# The missing factor 2 in the virial expansion of a mixture

**Lecturer:** Model a silica dispersion as classical additive hard spheres in a structureless solvent, with diameters $\sigma_i$, number fractions $x_i$ and number density $\rho$. The Mayer function $f_{ij}$ is $-1$ at separations below $\sigma_{ij}=(\sigma_i+\sigma_j)/2$ and zero beyond. With osmotic pressure $\Pi$, write

$$Z=\frac{\Pi}{\rho k_BT}=1+B_2\rho+B_3\rho^2+\dots,\qquad B_{ij}=-\frac12\int f_{ij}\,d^3r=\frac{2\pi}{3}\sigma_{ij}^3.$$

Define $M_n=\sum_i x_i\sigma_i^n$ and the mean particle volume $v=\pi M_3/6$. Take a Schulz distribution, proportional to $\sigma^{1/s^2-1}e^{-\sigma/(s^2\bar\sigma)}$, with relative standard deviation $s$ of 10 percent. Its moments are

$$M_1=\bar\sigma,\qquad M_2=\bar\sigma^2(1+s^2),\qquad M_3=\bar\sigma^3(1+s^2)(1+2s^2).$$

## The wrong attempt

**Student:** Here is my wrong attempt. For two species I count each kind of pair once:

$$B_2^{\rm w}=x_1^2B_{11}+x_1x_2B_{12}+x_2^2B_{22}.\qquad\text{(1, wrong)}$$

For many size bins this becomes

$$B_2^{\rm w}=\sum_{i\le j}x_ix_jB_{ij}=\frac12\sum_{i,j}x_ix_jB_{ij}+\frac12\sum_i x_i^2B_{ii}.$$

As the bins narrow, the last sum vanishes in proportion to their width. Expanding $(\sigma_i+\sigma_j)^3$ gives

$$\sum_{i,j}x_ix_jB_{ij}=\frac{\pi}{6}(M_3+3M_1M_2),\qquad(2)$$

so my wrong answer is $B_2^{\rm w}/v=\tfrac12[1+3/(1+2s^2)]$, or 1.97.

## The symptom

**Student:** Couldn't polydispersity explain the drop from the monodisperse value 4?

**Lecturer:** Set $s=0$: your answer is 2. Or take identical spheres and label half of them 1 and half 2. Line (1) gives $\tfrac34B_{11}$, but labels cannot change the pressure.

## The faulty line

**Student:** But 1–2 and 2–1 are the same pair. A factor 2 would count it twice!

**Lecturer:** Line (1) is the fault: $B_{12}$ already contains a factor $\tfrac12$. Count particle pairs. With $N_i$ particles of species $i$ there are $N_1N_2$ unlike pairs, but $N_i(N_i-1)/2$ like pairs.

## The mended derivation

**Lecturer:** To first order in $f_{ij}$, each pair in a volume $V$ adds $-V^{-1}\int f_{ij}\,d^3r=2B_{ij}/V$ to the excess free energy in units of $k_BT$. For large $N_i$,

$$\frac{F_{\rm ex}}{k_BT}=\frac{N_1^2B_{11}+2N_1N_2B_{12}+N_2^2B_{22}}{V}.$$

The excess pressure $-\partial F_{\rm ex}/\partial V$ then gives $B_2=x_1^2B_{11}+2x_1x_2B_{12}+x_2^2B_{22}$. For any number of species, using (2),

$$\boxed{B_2=\sum_{i,j}x_ix_jB_{ij}=\frac{\pi}{6}(M_3+3M_1M_2).}$$

**Student:** Does $B_3$ need unrestricted sums too?

**Lecturer:** Yes. Mayer's triangle diagram gives

$$B_{ijk}=-\frac13\iint f_{ij}f_{ik}f_{jk}\,d^3r_j\,d^3r_k=\frac{4\pi}{3}\int_0^{\sigma_{ij}}\Omega(r)\,r^2\,dr.$$

Here $\Omega$ is the overlap volume of spheres of radii $a=\sigma_{ik}\ge b=\sigma_{jk}$ at separation $r$. It equals $4\pi b^3/3$ for $r\le a-b$, and

$$\Omega=\frac{\pi(a+b-r)^2\,[r^2+2r(a+b)-3(a-b)^2]}{12r}$$

over the remaining range. Integration yields $(\pi/6)^2(\sigma_i^3\sigma_j^3+6\sigma_i\sigma_j^2\sigma_k^3+3\sigma_i^2\sigma_j^2\sigma_k^2)$, averaged over the six index permutations. Hence

$$\boxed{B_3=\sum_{i,j,k}x_ix_jx_kB_{ijk}=\left(\frac{\pi}{6}\right)^2(M_3^2+6M_1M_2M_3+3M_2^3).}$$

## The size of the error

**Student:** Does the slip matter in a dilute dispersion?

**Lecturer:** For our model,

$$\frac{B_2}{v}=1+\frac{3}{1+2s^2},\qquad \frac{B_3}{v^2}=1+\frac{6}{1+2s^2}+\frac{3(1+s^2)}{(1+2s^2)^2}.$$

Take a volume fraction $\rho v$ of 0.05, truncate $Z$ after $B_3$, and use the correct $B_3/v^2$, 9.79, in both columns:

| Quantity | Wrong | Mended |
|---|---|---|
| $B_2/v$ | 1.97 | 3.94 |
| $Z$ | 1.123 | 1.222 |

Polydispersity lowers $B_2/v$ from 4 by 1.5 percent. The slip halves it, and makes the osmotic pressure 8.1 percent too low.

The wrong $B_2/v$, plotted against the width $s$ of the Schulz distribution, lies everywhere at half the height of the mended curve, starting from 2 instead of 4 for identical spheres. The mended curve has barely dropped at our $s=0.1$ (vertical line). Polydispersity alone would bring it down to 2 only at $s=1$, where the standard deviation equals the mean diameter.

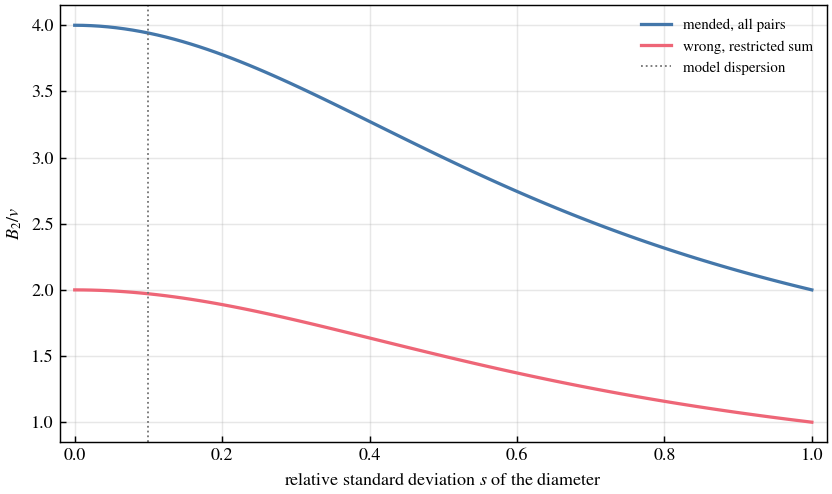

